\section{Problem and premises}

An induction-heated susceptor is a conducting plate in which an alternating magnetic field drives eddy currents, whose Joule heat holds the plate at the deposition temperature. We derive the power absorbed per unit area of the plate, and then the thickness at which this power is greatest for a given field, frequency and conductivity. The electromagnetic results hold under five premises.

\begin{enumerate}
\item The plate fills $-t/2\le z\le t/2$ and is unbounded in its own plane, so that the fields depend on $z$ and on time alone. The unit vectors $\mathbf e_1,\mathbf e_2,\mathbf e_3$ form a right-handed set, with $\mathbf e_3$ along $z$.
\item The plate is at rest, uniform, isotropic and linear: $\mathbf J=\sigma\mathbf E$ and $\mathbf B=\mu\mathbf H$, where the conductivity $\sigma$ and the permeability $\mu$ are real positive constants.
\item The fields are in the sinusoidal steady state at frequency $f$, with $\omega=2\pi f$.
\item The displacement current is omitted from Amp\`ere's law. With the permittivity taken as $\varepsilon_0$, this is the premise $\omega\varepsilon_0\ll\sigma$.
\item The magnetic field at each of the two faces is $H_0\cos(\omega\tau)\,\mathbf e_2$, where $\tau$ is time. It is tangential, with the same amplitude, direction and phase on both faces. The amplitude $H_0$ is that of the total field there, and it is held fixed when thicknesses are compared.
\end{enumerate}

We use SI units and write each oscillating quantity as $\mathrm{Re}(a\,e^{i\omega\tau})$, with a complex amplitude $a$. Amplitudes are peak values, so the root-mean-square field at a face is $H_0/\sqrt2$. The product of two such quantities consists of a constant and a term at frequency $2\omega$. The second averages to zero over a cycle, which leaves
\begin{equation}
\left\langle \mathrm{Re}(a e^{i\omega\tau})\,\mathrm{Re}(b e^{i\omega\tau})\right\rangle=\tfrac12\,\mathrm{Re}(ab^*).
\label{eq:avg}
\end{equation}
The power $P$ is the cycle average for the whole thickness, per unit area of the plate; it includes what enters through both faces.

\section{The field inside the plate}

Under the premises, Amp\`ere's and Faraday's laws for the complex amplitudes are
\begin{equation}
\nabla\times\mathbf H=\sigma\mathbf E,\qquad \nabla\times\mathbf E=-i\omega\mu\mathbf H.
\end{equation}
For $\mathbf H=H(z)\,\mathbf e_2$ the curl is $-(dH/dz)\,\mathbf e_1$. The current density and the electric field therefore point along $\mathbf e_1$, in the plane of the plate and at right angles to the magnetic field. For $\mathbf E=E(z)\,\mathbf e_1$ the curl is $(dE/dz)\,\mathbf e_2$. The two laws become
\begin{equation}
J=\sigma E=-\frac{dH}{dz},\qquad \frac{dE}{dz}=-i\omega\mu H.
\label{eq:first}
\end{equation}
Differentiating the first equation, with $\sigma$ constant, and inserting the second gives
\begin{equation}
\frac{d^2H}{dz^2}=i\omega\mu\sigma H=k^2H.
\label{eq:diff}
\end{equation}
Since $(1+i)^2=2i$, we can write $k$ in terms of a real length, the skin depth $\delta$, and measure the thickness in this length:
\begin{equation}
k=\frac{1+i}{\delta},\qquad \delta=\sqrt{\frac{2}{\omega\mu\sigma}},\qquad x=\frac{t}{\delta}.
\label{eq:delta}
\end{equation}
The solution $e^{-kz}$ of Eq.~\eqref{eq:diff} is a damped wave. Over one skin depth its amplitude falls by the factor $e$ and its phase lags by one radian, so its wavelength is $2\pi\delta$.

We shall need the moduli of hyperbolic functions of $(1+i)a$ for real $a$. The addition theorems give
\begin{align}
\cosh(a+ia)&=\cosh a\cos a+i\sinh a\sin a,\\
\sinh(a+ia)&=\sinh a\cos a+i\cosh a\sin a.
\end{align}
Adding the squares of the real and imaginary parts, and using $\cosh^2a=1+\sinh^2a$ and the double-angle formulas, we obtain
\begin{align}
|\cosh(a+ia)|^2&=\sinh^2a+\cos^2a=\tfrac12(\cosh2a+\cos2a),\label{eq:modc}\\
|\sinh(a+ia)|^2&=\sinh^2a+\sin^2a=\tfrac12(\cosh2a-\cos2a).\label{eq:mods}
\end{align}
Both are positive for $a>0$, because $\sinh^2a$ is.

The general solution of Eq.~\eqref{eq:diff} is $H=A\cosh kz+B\sinh kz$. A medium of finite conductivity carries no current sheet of zero thickness, so the tangential magnetic field is continuous at the faces, and premise 5 requires $H(\pm t/2)=H_0$. The difference of these two conditions is $2B\sinh(kt/2)=0$, and by Eq.~\eqref{eq:mods} this forces $B=0$. Their sum gives $A=H_0/\cosh(kt/2)$, whose denominator is nonzero by Eq.~\eqref{eq:modc}. With Eq.~\eqref{eq:first}, the field and the current density are
\begin{equation}
H(z)=H_0\frac{\cosh kz}{\cosh(kt/2)},\qquad J(z)=-H_0k\frac{\sinh kz}{\cosh(kt/2)}.
\label{eq:fields}
\end{equation}
The current density is odd in $z$. It vanishes on the midplane and flows in opposite directions in the two halves, so the plate carries no net current.

\section{The absorbed power}

By Eq.~\eqref{eq:avg}, the mean Joule heat per unit volume is $q=\tfrac12\mathrm{Re}(JE^*)=|J|^2/(2\sigma)$. We insert $J$ from Eq.~\eqref{eq:fields} with $|k|^2=2/\delta^2$. Equation~\eqref{eq:mods} with $a=z/\delta$ gives the numerator, and Eq.~\eqref{eq:modc} with $a=x/2$ gives the denominator:
\begin{equation}
q(z)=\frac{H_0^2}{\sigma\delta^2}\,\frac{\cosh(2z/\delta)-\cos(2z/\delta)}{\cosh x+\cos x}.
\label{eq:q}
\end{equation}
The power per unit area is the integral of $q$ across the plate. With $u=2z/\delta$, the faces lie at $u=\pm x$, and
\begin{equation}
\int_{-t/2}^{t/2}\left(\cosh\frac{2z}{\delta}-\cos\frac{2z}{\delta}\right)dz
=\frac{\delta}{2}\int_{-x}^{x}(\cosh u-\cos u)\,du=\delta\,(\sinh x-\sin x).
\end{equation}
The absorbed power is therefore
\begin{equation}
P=\frac{H_0^2}{\sigma\delta}\,F(x),\qquad F(x)=\frac{\sinh x-\sin x}{\cosh x+\cos x}.
\label{eq:P}
\end{equation}
The prefactor contains the field, the material and the frequency, while the whole dependence on thickness lies in the dimensionless function $F$.

Poynting's theorem gives a second route, since in the steady state the mean dissipation equals the mean electromagnetic energy flowing in. The mean flux along $\mathbf e_3$ is $\tfrac12\mathrm{Re}(EH^*)$. From Eq.~\eqref{eq:fields}, the electric field at the faces is
\begin{equation}
E(\pm t/2)=\mp ZH_0,\qquad Z=\frac{k}{\sigma}\tanh\frac{kt}{2},
\label{eq:Z}
\end{equation}
which defines the surface impedance $Z$. Each face thus admits an inward flux $\tfrac12H_0^2\,\mathrm{Re}\,Z$, and $P=H_0^2\,\mathrm{Re}\,Z$. To find the real part, put $w=kt/2=(1+i)x/2$ and multiply the numerator and denominator of $\tanh w$ by $\cosh w^*$. The numerator becomes $\tfrac12[\sinh(w+w^*)+\sinh(w-w^*)]$, and the denominator is given by Eq.~\eqref{eq:modc}, so
\begin{equation}
\tanh\frac{kt}{2}=\frac{\sinh x+i\sin x}{\cosh x+\cos x}.
\end{equation}
Multiplying by $(1+i)/(\sigma\delta)$ and taking the real part gives $\mathrm{Re}\,Z=F(x)/(\sigma\delta)$, in agreement with Eq.~\eqref{eq:P}.

\section{Thin and thick plates}

For small $x$ the power series give $\sinh x-\sin x=x^3/3+O(x^7)$ and $\cosh x+\cos x=2+O(x^4)$. Hence $F$ tends to $x^3/6$, and with Eq.~\eqref{eq:delta}
\begin{equation}
P\simeq\frac{H_0^2t^3}{6\sigma\delta^4}=\frac{\sigma\omega^2\mu^2H_0^2t^3}{24}\qquad(t\ll\delta).
\label{eq:thin}
\end{equation}
The cube has a direct origin. In this limit $H$ tends to $H_0$ throughout the plate, and Faraday's law gives $E=-i\omega\mu H_0z$. The induced field is proportional to the distance from the midplane, so its mean square grows as $t^2$, and the heated volume supplies one more factor of $t$.

For large $x$ the hyperbolic functions dominate both numerator and denominator, and $F$ tends to 1:
\begin{equation}
P\to P_\infty=\frac{H_0^2}{\sigma\delta}\qquad(t\gg\delta).
\end{equation}
Each face then absorbs $H_0^2/(2\sigma\delta)$, independently of the thickness. It follows that $F=P/P_\infty$ is the absorbed power relative to that of a very thick plate in the same field.

\section{The optimum thickness}

At fixed $H_0$, $\sigma$ and $\delta$, maximising $P$ over $t$ is the same as maximising $F$ over $x$. The derivative of the numerator of $F$ is $\cosh x-\cos x$, and that of its denominator is $\sinh x-\sin x$. The quotient rule gives
\begin{equation}
F'(x)=\frac{(\cosh^2x-\cos^2x)-(\sinh x-\sin x)^2}{(\cosh x+\cos x)^2}.
\end{equation}
When the square is expanded, the terms $\cosh^2x-\sinh^2x=1$ and $-\cos^2x-\sin^2x=-1$ cancel, and the cross term remains:
\begin{equation}
F'(x)=\frac{2\sinh x\,\sin x}{(\cosh x+\cos x)^2}.
\label{eq:Fp}
\end{equation}
For $x>0$ both $\sinh x$ and the denominator are positive, so $F'$ has the sign of $\sin x$. The power rises for $0<x<\pi$, falls for $\pi<x<2\pi$, and continues to alternate. The stationary points are $x=n\pi$ with $n=1,2,\dots$; odd $n$ gives maxima and even $n$ gives minima. There $\sin x=0$ and $\cos x=(-1)^n$, and the half-angle formulas give
\begin{equation}
F(n\pi)=\frac{\sinh n\pi}{\cosh n\pi+(-1)^n}=
\begin{cases}\coth(n\pi/2),& n\ \text{odd},\\ \tanh(n\pi/2),& n\ \text{even}.\end{cases}
\label{eq:ext}
\end{equation}
The hyperbolic cotangent decreases for positive argument, so the first maximum is higher than all later ones and is the global maximum:
\begin{equation}
\boxed{\;t_{\mathrm{opt}}=\pi\delta=\sqrt{\frac{\pi}{f\mu\sigma}},\qquad
P_{\max}=\frac{H_0^2}{\sigma\delta}\coth\frac{\pi}{2}\;}
\label{eq:opt}
\end{equation}
Since $\coth(\pi/2)=1.090$, a plate of this thickness absorbs 9.0\% more than a very thick one.

\subsection{Why the optimum plate absorbs more than a very thick one}

The field in Eq.~\eqref{eq:fields} is the sum of two damped waves, one travelling inward from each face:
\begin{equation}
H(z)=C\left[e^{-k(t/2-z)}+e^{-k(t/2+z)}\right],\qquad C=\frac{H_0}{1+e^{-kt}}.
\end{equation}
At either face, the wave from the opposite side arrives multiplied by $e^{-kt}$. The magnetic fields of the two waves add. Their electric fields subtract, because $E$ is proportional to $dH/dz$ and the two exponents have opposite slopes. The impedance in Eq.~\eqref{eq:Z} accordingly reads
\begin{equation}
Z=\frac{k}{\sigma}\,\frac{1-e^{-kt}}{1+e^{-kt}}.
\end{equation}
The thickness $\pi\delta$ is half a wavelength, and there $e^{-kt}=-e^{-\pi}$. The arriving wave then opposes the local wave in magnetic field and reinforces it in electric field. For the prescribed $H_0$, the surface electric field exceeds that of a very thick plate by the factor $(1+e^{-\pi})/(1-e^{-\pi})=\coth(\pi/2)$, with unchanged phase. The inflow of energy rises by the same factor.

\subsection{Tolerance on the thickness}

Differentiating Eq.~\eqref{eq:Fp} at $x=\pi$, where every term containing $\sin x$ vanishes, gives $F''(\pi)=-2\sinh\pi/(\cosh\pi-1)^2$. Taylor's theorem and Eq.~\eqref{eq:ext} then yield
\begin{equation}
\frac{P}{P_{\max}}=1-\frac{(x-\pi)^2}{\cosh\pi-1}+O\!\left((x-\pi)^3\right).
\end{equation}
An error in thickness therefore costs power in second order. Solving Eq.~\eqref{eq:P} numerically on each side of the maximum shows that $P$ stays within 1\% of $P_{\max}$ for $2.85\le x\le 3.52$. The thickness may thus be 9.3\% below or 12\% above the optimum at this cost.

\section{What is held fixed}

The condition $x=\pi$ was obtained by varying the thickness at fixed skin depth. Varying the frequency or the conductivity changes the prefactor in Eq.~\eqref{eq:P} as well, and leads to different conditions.

\subsection{Frequency}

For a given plate and field, substituting $\delta=t/x$ gives $P=[H_0^2/(\sigma t)]\,xF(x)$, with $x$ proportional to $\sqrt f$. The slope of $xF$ is $F+xF'$, which is positive for $0<x\le\pi$ because $F>0$ and $F'\ge0$ there. For $x>\pi$, Eq.~\eqref{eq:ext} shows that $F\ge\tanh\pi=0.996$, while Eq.~\eqref{eq:Fp} gives
\begin{equation}
x|F'|\le\frac{2x\sinh x}{(\cosh x-1)^2}
=\frac{x}{\sinh(x/2)}\cdot\coth\frac x2\cdot\frac{1}{\sinh(x/2)}.
\end{equation}
Each of the three factors is positive and decreasing, so the product is at most its value at $x=\pi$, which is 0.647. This is less than $\tanh\pi$, and the slope is again positive. At fixed $H_0$ the power in a given plate therefore rises monotonically with frequency and has no optimum in it.

\subsection{Power per volume and conductivity}

Dividing Eq.~\eqref{eq:P} by $t$ and using $1/(\sigma\delta^2)=\omega\mu/2$ gives the mean power per unit volume,
\begin{equation}
\frac Pt=\frac{\omega\mu H_0^2}{2}\,\frac{F(x)}{x}.
\label{eq:vol}
\end{equation}
For $x>\pi$ we have $F(x)/x<F(\pi)/\pi$, and at $x=\pi$ the slope of $F/x$ is negative, so the maximum of $F/x$ lies below $\pi$. Numerical maximisation places it at $x_v=2.254$, a root of $xF'=F$. The power per volume there is 20\% higher than at $x=\pi$. For a plate of uniform heat capacity per volume that loses no heat, the mean temperature rises at a rate proportional to $P/t$, so $t=x_v\delta$ gives the fastest heating.

The two measures of power peak at different thicknesses: the power per unit area rises steeply, overshoots the thick-plate value to reach $F=1.090$ at $x=\pi$ and then settles towards 1, while the power per unit volume peaks earlier, at $x_v=2.254$, and falls as $1/x$ in a thick plate. The figure shows them as $F=P/P_\infty$ and $F/x=2P/(\omega\mu H_0^2t)$ against $x=t/\delta$, with the field $H_0$, the frequency and the material held fixed.

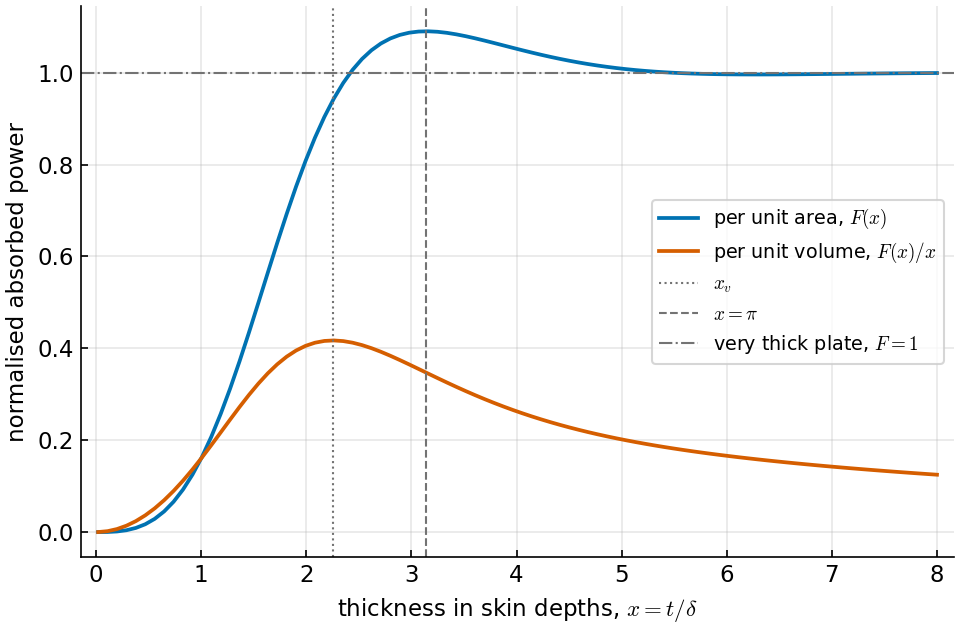

At fixed thickness and frequency, the conductivity enters Eq.~\eqref{eq:vol} through $x\propto\sqrt\sigma$ alone. Hence
\begin{equation}
\frac{\partial\ln P}{\partial\ln\sigma}=\frac12\left(\frac{xF'}{F}-1\right).
\end{equation}
This sensitivity tends to $1$ for a thin plate, vanishes at $x_v$, and equals $-1/2$ at $x=\pi$. A small fractional fall in conductivity thus raises the power in a plate of optimum thickness by half that fraction.

\section{Heat balance of the susceptor}

To connect the field with the temperature we add thermal premises. The cycle-averaged temperature is steady, and the thermal conductivity $\kappa$ is uniform. Both faces are at the temperature $T_s$ and are grey, with emissivity $\eta$. They radiate to black walls at $T_w$ and lose heat to gas at $T_w$ through a heat-transfer coefficient $h$, which is the same on both faces and independent of $t$. The Stefan--Boltzmann law, with constant $\sigma_{\mathrm{SB}}$, and Newton's law of cooling give the loss per unit plate area,
\begin{equation}
P_{\mathrm{loss}}=2\eta\sigma_{\mathrm{SB}}(T_s^4-T_w^4)+2h\,(T_s-T_w).
\label{eq:loss}
\end{equation}
Setting $P=P_{\mathrm{loss}}$ in Eq.~\eqref{eq:P} gives the field needed to hold the faces at $T_s$:
\begin{equation}
H_0=\sqrt{\frac{\sigma\delta\,P_{\mathrm{loss}}}{F(t/\delta)}}.
\label{eq:need}
\end{equation}
Because $P_{\mathrm{loss}}$ does not depend on the thickness, the plate that absorbs most in a given field is also the plate that needs the least field for a given temperature. If the coil has a fixed resistance and its current is a fixed multiple of $H_0$, its ohmic loss is proportional to $1/F$. At $t=\pi\delta$ this loss is 8.3\% lower than with a very thick plate.

The temperature inside the plate obeys $\kappa\,d^2T/dz^2=-q$. The source is even in $z$ and the face temperatures are equal, so $dT/dz=0$ on the midplane. Integrating Eq.~\eqref{eq:q} outward from there, again with $u=2z/\delta$, gives the heat flux
\begin{equation}
-\kappa\frac{dT}{dz}=\frac{H_0^2}{2\sigma\delta}\,\frac{\sinh u-\sin u}{\cosh x+\cos x},
\end{equation}
which equals $P/2$ at the face $u=x$, as the heat balance requires. A second integration gives
\begin{equation}
T(0)-T(z)=\frac{H_0^2}{4\sigma\kappa}\,\frac{\cosh u+\cos u-2}{\cosh x+\cos x}.
\end{equation}
Since $\sinh u>\sin u$ for $u>0$, heat flows outward at every depth, and the midplane is the hottest plane although no heat is generated on it. Putting $u=x$ and eliminating $H_0^2$ by Eq.~\eqref{eq:P} gives its excess over the faces,
\begin{equation}
\Delta T=T(0)-T_s=\frac{P\delta}{4\kappa}\,\frac{\cosh x+\cos x-2}{\sinh x-\sin x}.
\label{eq:dT}
\end{equation}

\section{Numerical illustration}

Consider a model of a tantalum susceptor driven at $f=8$ kHz, with its faces at $T_s=1700$ K. For the plate at this temperature we assume the round values $\sigma=1.5 \times 10^{6}$ S/m, $\mu=\mu_0$, $\kappa=60$ W/(m\,K) and $\eta=0.2$. For the reactor we assume $T_w=300$ K and $h=20$ W/(m$^2$\,K). The results below belong to this model and are not measured properties of tantalum.

The ratio $\omega\varepsilon_0/\sigma$ is $3.0 \times 10^{-13}$, so premise 4 is met. Equations~\eqref{eq:delta} and \eqref{eq:opt} give
\begin{equation}
\delta=4.59\ \text{mm},\qquad t_{\mathrm{opt}}=\pi\delta=14.4\ \text{mm}.
\end{equation}
At a given field, any thickness from 13.1 mm to 16.2 mm absorbs within 1\% of the maximum power.

By Eq.~\eqref{eq:loss}, the two faces together lose 189 kW/m$^2$ by radiation and 56 kW/m$^2$ to the gas, a total of 245 kW/m$^2$. At the optimum thickness, Eq.~\eqref{eq:need} then requires a peak field of 39.4 kA/m, or $\mu_0H_0=49.5$ mT. The table lists, for several thicknesses at the same $\sigma$, the power absorbed in this field and the field needed to hold the faces at 1700 K.

\begin{center}
\begin{tabular}{ccccc}
\hline
$x$ & $t$ (mm) & $F(x)$ & $P$ (kW/m$^2$) & $H_0$ needed (kA/m)\\
\hline
$1$ & 4.59 & 0.160 & 36 & 102.7\\
$2$ & 9.19 & 0.812 & 183 & 45.6\\
$x_v$ & 10.4 & 0.941 & 212 & 42.4\\
$\pi$ & 14.4 & 1.090 & 245 & 39.4\\
$2\pi$ & 28.9 & 0.996 & 224 & 41.2\\
\hline
\end{tabular}
\end{center}

A plate one skin depth thick needs 2.61 times the field of the optimum plate, while a plate of twice the optimum thickness needs 4.6\% more field and twice the metal. In the optimum plate, Eq.~\eqref{eq:dT} puts the midplane 3.5 K above the faces, which is 0.21\% of the face temperature. The model susceptor thus holds 1700 K with the least field at a thickness of 14.4 mm.